# Periodic stripping and renewal of a polymer inhibitor

I follow one patch of TEOS oxide under a slurry whose polymer adsorbs on the oxide and blocks its removal. A pad asperity strips part of the polymer, the slurry puts it back, and the next asperity arrives. I want the fraction of clear oxide once this cycle repeats itself, and then the removal rate just above a pressure threshold.

**Notation and premises**

- $\theta$ is the fraction of adsorption sites that hold polymer, and $v=1-\theta$ is the clear fraction.
- A superscript $-$ marks the instant just before a contact, $+$ the instant just after it.
- A contact is instantaneous on the scale of the interval $T$ between contacts. It leaves a fraction $s$ of the adsorbed polymer in place, with $0\le s<1$, whatever the coverage was.
- Between contacts each clear site fills at a constant rate $k$, and no polymer desorbs.
- A site meets one asperity per sliding distance $\ell$, so at sliding speed $V$ the interval is $T=\ell/V$.

I write $x=kT$ for the scaled interval. All numbers below belong to this model.

## Problem 1. Refilling between two contacts

**Problem.** A contact leaves the clear fraction $v^+$. Find the clear fraction just before the next contact. Evaluate the surviving share of clear sites for a sliding speed of 1 m/s, an assumed contact spacing $\ell$ of 1 mm and an assumed filling rate $k$ of 500 s⁻¹.

**Solution.** Filling removes clear sites in proportion to their number:

$$\frac{dv}{dt}=-kv,\qquad v(0)=v^+ .$$

The solution is $v(t)=v^+e^{-kt}$. At the end of the interval

$$v^-=v^+e^{-x},\qquad \theta^-=1-v^+e^{-x}.$$

The exponential multiplies the clear sites, not the covered ones. Coverage therefore rises towards one during the interval.

With the stated values, $T$ is 1 ms and $x$ is 0.500. The share of clear sites that stays clear until the next contact is $e^{-x}=$ 0.607.

## Problem 2. The cycle that repeats itself

**Problem.** Combine refilling with stripping, and find the clear fraction just after contact that reproduces itself after one full cycle. Evaluate it for an assumed $s$ of 0.8.

**Solution.** I start just after contact number $n$, with clear fraction $v_n$. Refilling brings the coverage to $1-v_ne^{-x}$. The next contact leaves the fraction $s$ of that coverage, so

$$v_{n+1}=1-s\left(1-v_ne^{-x}\right)=1-s+s\,e^{-x}v_n .$$

In the periodic state $v_{n+1}=v_n=v^+$. Collecting the terms in $v^+$ gives

$$v^+\left(1-s\,e^{-x}\right)=1-s,$$

$$\boxed{\,v^+=\frac{1-s}{1-s\,e^{-kT}}\,}$$

The division is allowed because $s\,e^{-x}<1$, and the solution is unique for the same reason. Just before contact the clear fraction is

$$v^-=\frac{(1-s)e^{-x}}{1-s\,e^{-x}} .$$

Three limits show what the two factors do:

- For $s=0$ each contact strips everything, and $v^+=1$.
- For $x\to\infty$ the polymer recovers fully between contacts, and $v^+\to1-s$, the result of one contact on a full layer.
- For $x\to0$ at fixed $s<1$ there is no time to refill, and $v^+\to1$.

Since $s\,e^{-x}\ge0$, the periodic value is never below $1-s$. Repeated contacts clear at least as much as a single contact on a full layer.

For the stated $s$ and the $x$ of Problem 1, $v^+$ is 0.389 and $v^-$ is 0.236. A single contact on a full layer would give 0.200.

## Problem 3. How many contacts until the cycle settles

**Problem.** The oxide enters the contact zone fully covered. Find the clear fraction after contact $n$, and the number of contacts after which its relative distance from $v^+$ is below 0.01.

**Solution.** Let $r=s\,e^{-x}$. I subtract the periodic equation $v^+=1-s+rv^+$ from the map of Problem 2:

$$v_{n+1}-v^+=r\,(v_n-v^+).$$

Each cycle multiplies the distance from the periodic state by $r$. The first contact acts on a full layer, so $v_1=1-s=v^+(1-r)$. Hence

$$v_n=v^+\left(1-r^n\right).$$

The same result follows from counting histories, which gives me an independent check. I assign to each site at each contact a stripping event of probability $1-s$, and to each interval a filling event of probability $1-e^{-x}$. A stripping event on a clear site changes nothing, nor does a filling event on a covered one. A site is clear after contact $n$ exactly when it has had a stripping event and no filling event since the latest one. If that latest stripping event lies $j$ contacts back, the probability is $(1-s)s^j$ for the stripping part and $e^{-jx}$ for the absence of filling. The sum is

$$v_n=\sum_{j=0}^{n-1}(1-s)\,r^j=(1-s)\frac{1-r^n}{1-r},$$

which agrees with the line above.

The relative distance from the periodic state is $r^n$. With $r=$ 0.485, it first falls below 0.01 at contact number 7. At the interval of Problem 1, the time from the first contact to that one is 6 ms.

## Problem 4. Average over the cycle and the smooth limit

**Problem.** Find the time average $\bar v$ of the clear fraction in the periodic state, and relate it to the polymer uptake. Then find what $v^+$ becomes when many weak contacts replace few strong ones.

**Solution.** Averaging the decay of Problem 1 over one interval gives

$$\bar v=\frac1T\int_0^T v^+e^{-kt}\,dt=v^+\,\frac{1-e^{-x}}{x}.$$

Because $e^{-kt}$ falls from $1$ to $e^{-x}$ during the interval, $v^-<\bar v<v^+$ for $x>0$. The three must be kept apart in a removal law. For the numbers of Problem 2, $\bar v$ is 0.306.

The share of all sites that takes up polymer in one interval is $v^+-v^-=v^+(1-e^{-x})$. Divided by $T$ this is the uptake rate per site,

$$\frac{v^+-v^-}{T}=k\bar v ,$$

which here is 153 s⁻¹. In the periodic state the contacts strip polymer at the same mean rate.

For the second part I write the surviving fraction as $s=e^{-a}$ with $a>0$. Then

$$v^+=\frac{1-e^{-a}}{1-e^{-(a+x)}} .$$

I let $T\to0$ and hold the stripping strength per unit time, $w=a/T$, fixed. Numerator and denominator go to zero as $wT$ and $(w+k)T$, so

$$v^+\to\frac{w}{w+k}.$$

This is the stationary solution of $dv/dt=w(1-v)-kv$, the balance for continuous stripping at rate $w$. The periodic formula thus contains the smooth rate balance as the limit of frequent, weak contacts.

## Problem 5. Irregular intervals

**Problem.** The intervals are now independent random times $\tau$ with the common mean $T$. Find the mean clear fraction just after contact and the time average. Compare exponentially distributed intervals with regular ones.

**Solution.** The map of Problem 2 holds for each interval:

$$v_{n+1}=1-s+s\,e^{-k\tau_n}v_n .$$

The value $v_n$ depends on earlier intervals only, so it is independent of $\tau_n$. With $g=\langle e^{-k\tau}\rangle$, the means obey $\langle v_{n+1}\rangle=1-s+sg\langle v_n\rangle$. Since $sg<1$, they converge to

$$\langle v^+\rangle=\frac{1-s}{1-sg}.$$

The time average is the mean of $\int_0^\tau v\,dt$ divided by the mean interval:

$$\bar v=\frac{\langle v^+\rangle(1-g)}{x}=\frac{(1-s)(1-g)}{x(1-sg)},\qquad x=kT .$$

The exponential is convex, so Jensen's inequality gives $g\ge e^{-x}$, with equality for regular intervals. For $0<s<1$ the first expression rises with $g$. The second falls with $g$, because

$$\frac{d}{dg}\,\frac{1-g}{1-sg}=-\frac{1-s}{(1-sg)^2}<0 .$$

Irregular timing therefore raises the mean clear fraction just after contact and lowers the time average.

For exponentially distributed intervals,

$$g=\int_0^\infty \frac{e^{-\tau/T}}{T}\,e^{-k\tau}\,d\tau=\frac1{1+x},$$

$$\langle v^+\rangle=\frac{(1-s)(1+x)}{1-s+x},\qquad \bar v=\frac{1-s}{1-s+x}.$$

With the same $s$ and $x$ as before:

| Intervals | just after contact | time average |
|---|---|---|
| regular | 0.389 | 0.306 |
| exponentially distributed | 0.429 | 0.286 |

I return to regular intervals for the rest.

## Problem 6. Polymer-covered TEOS oxide near the threshold

**Problem.** Stripping sets in at a threshold pressure $P_{\rm th}$. I model the surviving fraction as

$$s(P)=\begin{cases}1, & P\le P_{\rm th},\\ e^{-(P-P_{\rm th})/P_s}, & P>P_{\rm th},\end{cases}$$

with an assumed $P_{\rm th}$ of 14 kPa and an assumed pressure scale $P_s$ of 10 kPa. Here $P$ is the nominal pressure on the patch, and $k$ and $\ell$ do not depend on it. Fully clear oxide obeys Preston's law with rate $KPV$. The assumed $K$ is 0.1 nm of oxide per metre of sliding and per kPa. Each contact removes oxide in proportion to the fraction that is clear just after stripping. Find the removal rate and its slope at the threshold.

**Solution.** One contact removes the thickness $KP\ell\,v^+$. Dividing by $T=\ell/V$ gives

$$\mathcal R=KPV\,v^+ .$$

Above the threshold I set $a=(P-P_{\rm th})/P_s$ and use the form found in Problem 4:

$$\mathcal R=KPV\,\frac{1-e^{-a}}{1-e^{-(a+x)}},\qquad x=\frac{k\ell}{V}.$$

At or below the threshold $s=1$, and the periodic condition reads $v^+=e^{-x}v^+$. For $x>0$ its solution is $v^+=0$, so the polymer layer closes and the removal stops.

Just above the threshold $1-e^{-a}$ starts as $a$, while the denominator starts at $1-e^{-x}$. Because $v^+$ vanishes at the threshold, the derivative of the factor $P$ contributes nothing there, and

$$\left.\frac{d\mathcal R}{dP}\right|_{P_{\rm th}^+}=\frac{KVP_{\rm th}}{P_s\left(1-e^{-x}\right)} .$$

The rate is continuous at the threshold, and its slope jumps from zero to this value. The factor $1/(1-e^{-x})$ is the gain from repeated contacts. It is 2.54 here, against 1 for a layer that recovers fully between contacts. The slope is 0.356 nm/s per kPa.

Pressure $P$ is varied in the plot, which shows the removal rate at $V=$ 1 m/s, $\ell=$ 1 mm and $k=$ 500 s⁻¹, with $P_{\rm th}$, $P_s$ and $K$ as above. In the periodic state the rate is zero up to the threshold and then rises with a kink. Above the threshold it lies between the rate of fully clear oxide and that of a layer that recovers fully between contacts.

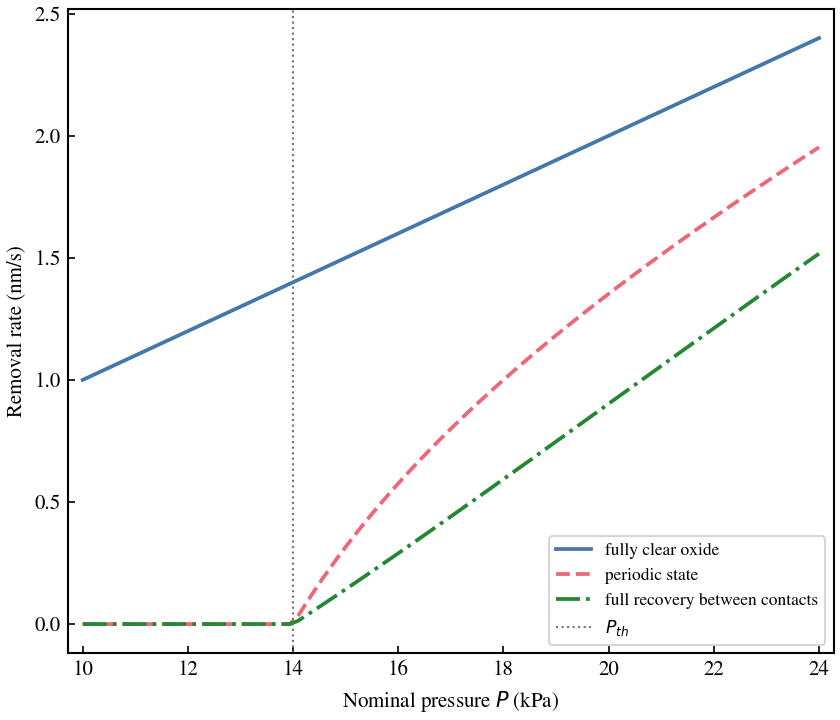

At the speed, spacing and filling rate of Problem 1:

| $P$ (kPa) | $s$ | $v^+$ | $\mathcal R$ (nm/s) |
|---|---|---|---|
| 15 | 0.905 | 0.211 | 0.316 |
| 16 | 0.819 | 0.360 | 0.576 |
| 18 | 0.670 | 0.556 | 1.00 |

## Problem 7. Sliding speed and the removal of a step

**Problem.** A raised oxide area carries 18 kPa and the recess beside it carries 15 kPa. Find how the removal rate depends on sliding speed at fixed pressure. Then decide whether faster sliding helps or harms the ratio of the two rates.

**Solution.** The speed enters through the factor $V$ and through $x=k\ell/V$, for which $dx/d\ln V=-x$. The logarithmic derivative at fixed $P>P_{\rm th}$ is

$$m=\frac{d\ln\mathcal R}{d\ln V}=1+x\,\frac{d}{dx}\ln\left(1-e^{-(a+x)}\right)=1+\frac{x}{e^{a+x}-1}.$$

Since $e^{a+x}-1>x$ for positive $a$ and $x$, the exponent obeys $1<m<2$. Faster sliding brings more contacts per unit time, and each contact finds a less complete layer. The first effect gives the 1, the second the added term.

As the pressure approaches the threshold from above, $a\to0$ and

$$m\to1+\frac{x}{e^x-1},$$

which is 1.77 for the $x$ of Problem 1. In the recess $m$ is 1.61, and on the raised area it is 1.34.

At given $x$ the exponent falls as $a$ grows. The recess, with its smaller $a$, therefore gains more from speed than the raised area does:

$$\frac{d}{d\ln V}\ln\frac{\mathcal R_{\rm raised}}{\mathcal R_{\rm recess}}=m_{\rm raised}-m_{\rm recess}<0 .$$

Faster sliding harms the ratio. The numbers for the original and the doubled speed are:

| $V$ (m/s) | raised (nm/s) | recess (nm/s) | ratio |
|---|---|---|---|
| 1 | 1.00 | 0.316 | 3.16 |
| 2 | 2.48 | 0.967 | 2.57 |

For fully clear oxide the ratio would be the pressure ratio, 1.20. The inhibitor raises it at both speeds. In the limit $x\to0$ both areas become fully clear, and the ratio falls back to the pressure ratio. In the limit $x\to\infty$ each contact meets a full layer, and the ratio tends to

$$\frac{P_{\rm raised}}{P_{\rm recess}}\;\frac{1-s_{\rm raised}}{1-s_{\rm recess}},$$

which is 4.16 here. Within this model, the inhibitor protects the recess best when its layer has time to renew itself between contacts.